\section*{Lieb--Schultz--Mattis--Oshikawa theorem and the choice of cross-section}

At a filling of $p/q$ per cell, particle conservation and translation symmetry force at least $q$ ground states on a gapped system, under the premises stated below, if the number of cells in the transverse cross-section is coprime with $q$. Using the count $q$ for another cross-section is an error. For two coupled spin-1/2 chains it gives the wrong answer that a unique ground state with a finite gap is impossible.

\subsection*{Conventions}

A periodic lattice has $L\ge 3$ cross-sections, labelled $j=1,\dots,L$ with $j+L\equiv j$. Each cross-section has $C$ cells, labelled $a=1,\dots,C$. A single chain has $C=1$, and in higher dimension $C$ is the product of the transverse lengths. Lengths are counted in cells and spins in units of $\hbar$. Each cell carries one spin 1/2, with the occupation number $n_{j,a}=S^z_{j,a}+\tfrac12$, whose eigenvalues are 0 and 1. The Hamiltonian is
\begin{equation}
H=\sum_b J_b\,\mathbf S_r\cdot\mathbf S_s .
\label{eq:H}
\end{equation}
The bond $b$ joins the cells $r$ and $s$, has a real coupling $J_b$, and reaches $\ell_b$ cross-sections forward from $r$ to $s$. The couplings are bounded and of finite range, so that
\begin{equation}
w=\frac{1}{LC}\sum_b |J_b|\,\ell_b^2
\label{eq:w}
\end{equation}
stays bounded as the lattice grows.

The U(1) symmetry of $H$ is the conservation of $N=\sum_j n_j$, where $n_j=\sum_a n_{j,a}$. The couplings are taken to be the same in every cross-section, so $H$ commutes with the translation $T$ defined by $T\mathbf S_{j,a}T^{-1}=\mathbf S_{j+1,a}$. The momentum $P$ of a state is defined modulo $2\pi$ by $T|\psi\rangle=e^{-iP}|\psi\rangle$. The filling per cell is
\begin{equation}
\frac{N}{LC}=\frac pq ,
\label{eq:fill}
\end{equation}
with $p$ and $q$ coprime, and $L$ is restricted to values that make $N$ an integer. Zero magnetisation means $p/q=1/2$. The levels $E_0\le E_1\le\dots$ are those of the sector with this $N$, counted with multiplicity. The normalised ground state $|\Psi_0\rangle$ is chosen as an eigenstate of $T$, with momentum $P_0$.

The twist operator is
\begin{equation}
U=\exp\Big(\frac{2\pi i}{L}\sum_{j=1}^{L} j\,n_j\Big),
\label{eq:U}
\end{equation}
and the Hamiltonian with a flux $\Phi$ through the ring is
\begin{equation}
H(\Phi)=\sum_b J_b\Big[\tfrac12\big(e^{i\Phi\ell_b/L}S_r^+S_s^-+e^{-i\Phi\ell_b/L}S_r^-S_s^+\big)+S_r^zS_s^z\Big],
\label{eq:flux}
\end{equation}
so that $H(0)=H$.

\subsection*{Statement}

Define
\begin{equation}
q_C=\frac{q}{\gcd(C,q)} .
\label{eq:qC}
\end{equation}

\textbf{(a) Twisted states.} For every integer $m$ the state $U^m|\Psi_0\rangle$ has the momentum
\begin{equation}
P_m=P_0+2\pi m\,\frac{Cp}{q}
\label{eq:Pm}
\end{equation}
and a mean energy $E_0+\delta_m$ with
\begin{equation}
0\le\delta_m\le\frac{2\pi^2m^2Cw}{L}.
\label{eq:delta}
\end{equation}

\textbf{(b) Low levels.} The lowest $q_C$ levels satisfy
\begin{equation}
E_{q_C-1}-E_0\le\frac{2\pi^2(q_C-1)^2Cw}{L}.
\label{eq:low}
\end{equation}
If, for $L\to\infty$ at fixed $C$, all levels except the lowest $D$ stay a finite distance above $E_0$, then $D\ge q_C$.

\textbf{(c) Flux insertion.} If the lowest $D$ levels of $H(\Phi)$ are separated from the others by a nonzero gap for every $\Phi$ from 0 to $2\pi$, then $D$ is a multiple of $q_C$. This holds for any $L$ and $C$, and hence in any dimension.

The count $q_C$ equals $q$ when $C$ is coprime with $q$, and is smaller otherwise.

\subsection*{The model}

The setting is a model of antiferromagnetic spin-1/2 chains at zero magnetisation. Its couplings are assumed, so its numbers belong to the model and not to a compound such as Sr$_2$CuO$_3$. The single chain, with $L$ even, is
\begin{equation}
H_1=J\sum_j\mathbf S_j\cdot\mathbf S_{j+1},\qquad C=1,\quad w=J .
\label{eq:chain}
\end{equation}
Two such chains form a ladder when they are joined by a rung coupling $J_\perp$ and by diagonal couplings equal to $J$. With the rung spin $\mathbf R_j=\mathbf S_{j,1}+\mathbf S_{j,2}$,
\begin{equation}
H_2=J\sum_j\mathbf R_j\cdot\mathbf R_{j+1}+J_\perp\sum_j\mathbf S_{j,1}\cdot\mathbf S_{j,2},\qquad C=2,\quad w=2J .
\label{eq:ladder}
\end{equation}
The value of $w$ follows from the four bonds with $\ell_b=1$ between neighbouring rungs; the rung bonds have $\ell_b=0$. The assumed couplings are $J$ = 100 meV and $J_\perp$ = 300 meV.

\subsection*{The wrong attempt}

\textbf{The following argument is wrong, and so is its conclusion.} It sets out to decide whether the coupled chains can have a unique ground state with a finite gap.

Take the cross-section $C=2$. The exchange of the two chains is a symmetry of $H_2$ and serves as the transverse translation, so the cell holds one spin. At zero magnetisation
\begin{equation}
N=L,\qquad \frac pq=\frac{N}{2L}=\frac12 .
\tag{W1}
\end{equation}
Apply the twist once. With $Cw=4J$, the bound \eqref{eq:delta} gives
\begin{equation}
\delta_1\le\frac{8\pi^2J}{L}.
\tag{W2}
\end{equation}
Since $p$ is coprime with $q$, the multiples of $2\pi p/q$ run through all $q$ multiples of $2\pi/q$. The attempt takes the integer factor $C$ in \eqref{eq:Pm} to do no more than reorder them, so that, for $m=0,\dots,q-1$ and modulo $2\pi$,
\begin{equation}
\Big\{2\pi m\,\frac{Cp}{q}\Big\}=\Big\{\frac{2\pi m}{q}\Big\}\qquad\text{(wrong)}.
\tag{W3}
\end{equation}
For $q=2$ the twisted state would then have the momentum $P_0+\pi$ and be orthogonal to $|\Psi_0\rangle$. The variational principle would give
\begin{equation}
E_1-E_0\le\frac{8\pi^2J}{L}\longrightarrow 0\qquad\text{(wrong)}.
\tag{W4}
\end{equation}
The wrong answer is that the ladder is gapless or has a degenerate ground state for every $J_\perp$, and that a ring of 1000 rungs has a second level within 7.90 meV of the lowest.

\subsection*{The symptom}

\textbf{The ladder has a unique ground state and the gap $J_\perp$, and its twisted state is the ground state itself.} This holds for
\begin{equation}
J>0,\qquad J_\perp>2J,\qquad L\ge\frac{J_\perp}{J_\perp-2J}.
\label{eq:cond}
\end{equation}
The assumed couplings meet these conditions for every $L\ge3$.

To prove it, note that each $\mathbf R_j^2$ commutes with $H_2$, so each rung can be labelled as a singlet or a triplet. The product $\mathbf S_{j,1}\cdot\mathbf S_{j,2}$ is $-3/4$ in the singlet and $1/4$ in the triplet. With $t$ triplet rungs,
\begin{equation}
H_2=-\tfrac34J_\perp L+J_\perp t+J\sum_j\mathbf R_j\cdot\mathbf R_{j+1}.
\label{eq:rungs}
\end{equation}
A term $\mathbf R_j\cdot\mathbf R_{j+1}$ vanishes if either rung is a singlet. Between two triplets of combined spin $S=0,1,2$ it equals $\tfrac12[S(S+1)-4]$, that is $-2$, $-1$ or $1$, so it is bounded below by $-2$.

For $t=0$ there is one state, the product of rung singlets, with the energy $-\tfrac34J_\perp L$. For $1\le t\le L-1$ at most $t-1$ pairs of neighbouring rungs are both triplets, so every energy $E$ in such a sector obeys
\begin{equation}
E+\tfrac34J_\perp L\ \ge\ J_\perp t-2J(t-1)=J_\perp+(t-1)(J_\perp-2J)\ \ge\ J_\perp .
\label{eq:lower}
\end{equation}
For $t=L$ there are $L$ such pairs, and the lower bound is $L(J_\perp-2J)$, which is at least $J_\perp$ by \eqref{eq:cond}. A single triplet with $R^z_j=0$ lies in the sector $N=L$ and costs $J_\perp$, so the bound is reached. The product of singlets is therefore the unique ground state, and
\begin{equation}
E_1-E_0=J_\perp
\label{eq:gap}
\end{equation}
for every $L$ allowed by \eqref{eq:cond}. This contradicts (W4) on long rings.

The overlap shows where the contradiction comes from. A rung singlet has one spin up and one spin down, so $n_j|\Psi_0\rangle=|\Psi_0\rangle$ for each $j$. With $\sum_j j=L(L+1)/2$,
\begin{equation}
U|\Psi_0\rangle=e^{i\pi(L+1)}|\Psi_0\rangle=(-1)^{L+1}|\Psi_0\rangle .
\label{eq:same}
\end{equation}
The overlap $\langle\Psi_0|U|\Psi_0\rangle$ has modulus 1, where the attempt needs 0. The twist costs no energy because it produces no new state.

Flux insertion does not rescue the attempt. In \eqref{eq:flux} the rung bonds carry no phase. The term that joins the rungs $j$ and $j+1$ is obtained from $J\,\mathbf R_j\cdot\mathbf R_{j+1}$ by rotating one of the two rung spins about the $z$ axis. It thus has the same eigenvalues, and it still vanishes if either rung is a singlet. The bound \eqref{eq:lower} and the gap \eqref{eq:gap} hold for every $\Phi$. The premise of (c) is met with $D=1$, which is not a multiple of $q=2$.

\subsection*{The faulty line}

\textbf{The faulty line is (W3).} Lines (W1) and (W2) are true, and (W4) would follow if (W3) held. Multiplication by $C$ permutes the residues modulo $q$ when $C$ is coprime with $q$. If the two share a factor, it sends different residues to the same one. For $C=2$ and $p/q=1/2$,
\begin{equation}
P_1-P_0=2\pi\cdot2\cdot\tfrac12=2\pi\equiv0 ,
\label{eq:zero}
\end{equation}
so the left side of (W3) is the set $\{0\}$ and the right side is $\{0,\pi\}$.

The twist \eqref{eq:U} gives the same phase to every particle in a cross-section. The momentum shift therefore measures the number of particles per cross-section, $N/L=Cp/q$, which for the ladder is the integer 1. The symmetry between the two chains does not enter this number. With equal momenta, translation symmetry imposes no orthogonality, and a small $\delta_1$ says nothing about $E_1$.

\subsection*{The mended derivation}

\textbf{Momentum.} Write $X=\sum_j j\,n_j$. Translation replaces $n_j$ by $n_{j+1}$, and $n_{L+1}=n_1$, so
\begin{equation}
TXT^{-1}=\sum_{j=2}^{L}(j-1)\,n_j+L\,n_1=X-N+L\,n_1 .
\label{eq:X}
\end{equation}
All the operators on the right commute, and $e^{2\pi i n_1}=1$ because $n_1$ has integer eigenvalues. Hence
\begin{equation}
TUT^{-1}=U\,e^{-2\pi iN/L}.
\label{eq:TU}
\end{equation}
The twist commutes with $N$ and so keeps a state in its sector. By \eqref{eq:TU} it raises the momentum of any eigenstate of $T$ in that sector by $2\pi N/L=2\pi Cp/q$. Applying it $m$ times gives \eqref{eq:Pm}.

\textbf{Energy.} The operator $S^+_{j,a}$ raises $n_j$ by one, so
\begin{equation}
U^{-1}S^\pm_{j,a}U=e^{\mp2\pi ij/L}S^\pm_{j,a},
\end{equation}
while $S^z_{j,a}$ is unchanged. The product $S_r^+S_s^-$ acquires the phase $e^{2\pi i\ell_b/L}$. This includes the bonds that close the ring, because $e^{2\pi ij/L}$ has the period $L$ in $j$. Comparison with \eqref{eq:flux} gives
\begin{equation}
U^{-m}HU^m=H(2\pi m).
\label{eq:gauge}
\end{equation}
Let $K_b=\tfrac12(S_r^+S_s^-+S_r^-S_s^+)$, whose eigenvalues are $0$ and $\pm\tfrac12$. In the sum $H(2\pi m)+H(-2\pi m)$ the terms odd in the flux cancel, which leaves
\begin{equation}
\delta_m+\delta_{-m}=-2\sum_bJ_b\Big(1-\cos\frac{2\pi m\ell_b}{L}\Big)\langle\Psi_0|K_b|\Psi_0\rangle .
\label{eq:sum}
\end{equation}
Using $|\langle K_b\rangle|\le\tfrac12$ and $1-\cos x\le x^2/2$,
\begin{equation}
\delta_m+\delta_{-m}\le\frac{2\pi^2m^2}{L^2}\sum_b|J_b|\,\ell_b^2=\frac{2\pi^2m^2Cw}{L}.
\end{equation}
Both $\delta_m$ and $\delta_{-m}$ are non-negative, since $E_0$ is the lowest level of the sector. Each is therefore bounded by their sum. This gives \eqref{eq:delta} and completes the proof of (a).

\textbf{Counting.} This step replaces (W3). The momenta $P_m$ and $P_{m'}$ coincide modulo $2\pi$ precisely when $q$ divides $(m-m')Cp$. As $p$ is coprime with $q$, this means that $q$ divides $(m-m')C$. Divide both $q$ and $C$ by $\gcd(C,q)$. The quotients are coprime, so the condition becomes
\begin{equation}
P_m\equiv P_{m'}\pmod{2\pi}\quad\Longleftrightarrow\quad m\equiv m'\pmod{q_C}.
\label{eq:count}
\end{equation}
The twist thus reaches $q_C$ different momenta. For example, $q=6$ and $C=4$ give three momenta in place of six.

The states $U^m|\Psi_0\rangle$ with $m=0,\dots,q_C-1$ lie in different momentum sectors, and $H$ does not mix these sectors. By the variational principle, applied in each sector separately, the sector of momentum $P_m$ contains a level no higher than $E_0+\delta_m$. These are $q_C$ orthogonal eigenstates, and \eqref{eq:delta} with $m\le q_C-1$ gives \eqref{eq:low}. At fixed $C$ the right side of \eqref{eq:low} tends to zero as $L\to\infty$. None of these levels can then stay a finite distance above $E_0$, so $D\ge q_C$. This proves (b).

\textbf{Flux insertion.} If $C$ grows in proportion to $L$ or faster at fixed $w$, the bound \eqref{eq:delta} no longer tends to zero. Statement (c) replaces it by the premise that the gap stays open under flux. Let $\Pi(\Phi)$ be the projector on the lowest $D$ levels of $H(\Phi)$. The matrix $H(\Phi)$ is finite and continuous in $\Phi$, and the gap does not close, so $\Pi(\Phi)$ is continuous. The phases in \eqref{eq:flux} are the same in every cross-section, so $H(\Phi)$ and $\Pi(\Phi)$ commute with $T$.

Let $Q_P$ be the projector on momentum $P$. The number of low states with this momentum,
\begin{equation}
D_P(\Phi)=\operatorname{tr}\big[Q_P\,\Pi(\Phi)\big],
\end{equation}
is an integer and is continuous in $\Phi$, and hence constant. By \eqref{eq:gauge}, $\Pi(2\pi)=U^{-1}\Pi(0)U$. The twist therefore maps the low states of $H(2\pi)$ one to one onto those of $H(0)$, and it raises their momenta by $2\pi Cp/q$. It follows that
\begin{equation}
D_P(0)=D_P(2\pi)=D_{P+2\pi Cp/q}(0).
\label{eq:orbit}
\end{equation}
By \eqref{eq:count}, repeated shifts divide the momenta into cycles of length $q_C$, and by \eqref{eq:orbit} the number $D_P$ is constant on each cycle. The total $D=\sum_PD_P$ is thus a multiple of $q_C$. This proves (c).

\textbf{The mended answer.} At zero magnetisation $q=2$, so
\begin{equation}
q_C=\begin{cases}2,&C\ \text{odd},\\ 1,&C\ \text{even}.\end{cases}
\end{equation}
An odd number of coupled spin-1/2 chains cannot keep a unique ground state with a finite gap as $L\to\infty$ at fixed $C$. For the single chain \eqref{eq:chain},
\begin{equation}
E_1-E_0\le\frac{2\pi^2J}{L}.
\label{eq:chainbound}
\end{equation}
For an array of chains in two or three dimensions, take $L$ even and every transverse length odd. Then $C$ is odd, and any group of lowest levels that stays separated under flux insertion has an even number of members.

For even $C$ the theorem imposes no condition, and both kinds of spectrum occur. The ladder \eqref{eq:ladder} has the gap \eqref{eq:gap}. Two chains of even length with no bonds between them also have $C=2$, but their gap closes. Indeed, every spin multiplet of such a chain has a member of zero magnetisation, so a ground state of the pair is a product of two chain ground states at filling 1/2. Exciting one factor within its sector keeps $N=L$ and costs no more than the bound \eqref{eq:chainbound}.

\subsection*{Size of the error}

\textbf{In the model the attempt is wrong by $\pi$ in the momentum shift, by a factor $\gcd(C,q)=2$ in the number of low states, and by a factor that grows in proportion to $L$ in the gap.} The first two follow from \eqref{eq:zero} and \eqref{eq:qC}. For the third, write $B=8\pi^2J/L$ for the bound claimed in (W4). By \eqref{eq:gap}, the true gap exceeds it by the factor
\begin{equation}
\frac{E_1-E_0}{B}=\frac{J_\perp L}{8\pi^2J}=\frac{L}{L_*},\qquad L_*=\frac{8\pi^2J}{J_\perp}.
\label{eq:ratio}
\end{equation}
The assumed couplings give $L_*$ = 26.3, and (W4) is violated on every ring longer than this. The table compares the valid bound \eqref{eq:chainbound} for one chain with the claimed bound and the true gap of the ladder. Energies are in meV.

\begin{center}
\begin{tabular}{rcccc}
\hline
$L$ & chain, valid bound & ladder, wrong bound $B$ & ladder, true gap & gap$/B$\\
\hline
100 & 19.7 & 79.0 & 300 & 3.80\\
1000 & 1.97 & 7.90 & 300 & 38.0\\
10000 & 0.197 & 0.790 & 300 & 380\\
\hline
\end{tabular}
\end{center}

On the ring of 1000 rungs the first excited level lies 292 meV above the highest position that the attempt allows. As $L\to\infty$ this discrepancy tends to the whole gap of 300 meV.

On rings shorter than $L_*$ the inequality (W4) is satisfied, but a comparison of $\delta_1$ with the gap still exposes the slip. Take $L=4$. The single chain is then $H_1=J(\mathbf S_1+\mathbf S_3)\cdot(\mathbf S_2+\mathbf S_4)$, with the levels
\begin{equation}
E=\tfrac12J\big[S(S+1)-S_A(S_A+1)-S_B(S_B+1)\big],
\end{equation}
where $S_A$ and $S_B$ are the spins of the two pairs and $S$ is the total spin. The lowest two levels have $S_A=S_B=1$ and $S=0,1$, so $E_0=-2J$ and $E_1=-J$. The ground state is a nondegenerate singlet. Each of its four bonds has $\langle\mathbf S_r\cdot\mathbf S_s\rangle=-1/2$, and isotropy gives $\langle K_b\rangle=-1/3$. In the $S^z$ basis its amplitudes can be chosen real and $H(-\Phi)$ is the complex conjugate of $H(\Phi)$, so $\delta_1=\delta_{-1}$. Equation \eqref{eq:sum} then gives
\begin{equation}
\delta_1=-4J\Big(1-\cos\frac\pi2\Big)\Big(-\frac13\Big)=\frac43J .
\end{equation}
For the chain, whose cross-section is coprime with $q$, the twist energy of 133 meV lies above the gap of 100 meV, as it must for a state orthogonal to the ground state. For the ladder of the same length, \eqref{eq:same} gives $\delta_1=0$, which lies below the gap of 300 meV and so rules out the orthogonality drawn from (W3).

How long must the ring be for the gap alone to refute (W4)? The plot shows the true gap of the ladder, the claimed bound $B$ and the valid bound for one chain against $L$ on logarithmic axes, for $J$ = 100 meV and $J_\perp$ = 300 meV. Both bounds fall as $1/L$ while the gap of the ladder stays at $J_\perp$, so $B$ crosses it at $L_*$ = 26.3 and lies below it by the factor $L/L_*$ on every longer ring.

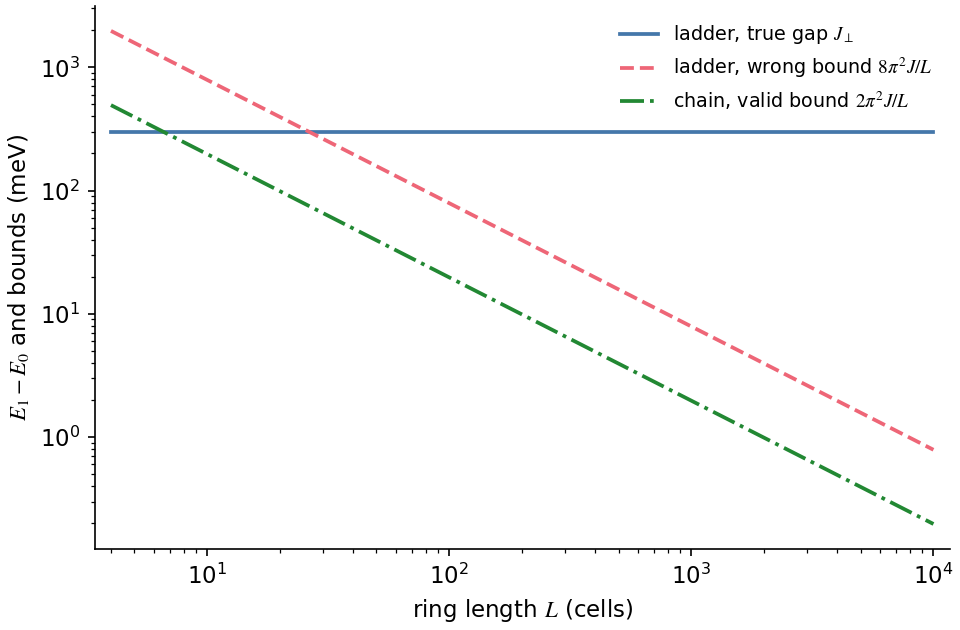

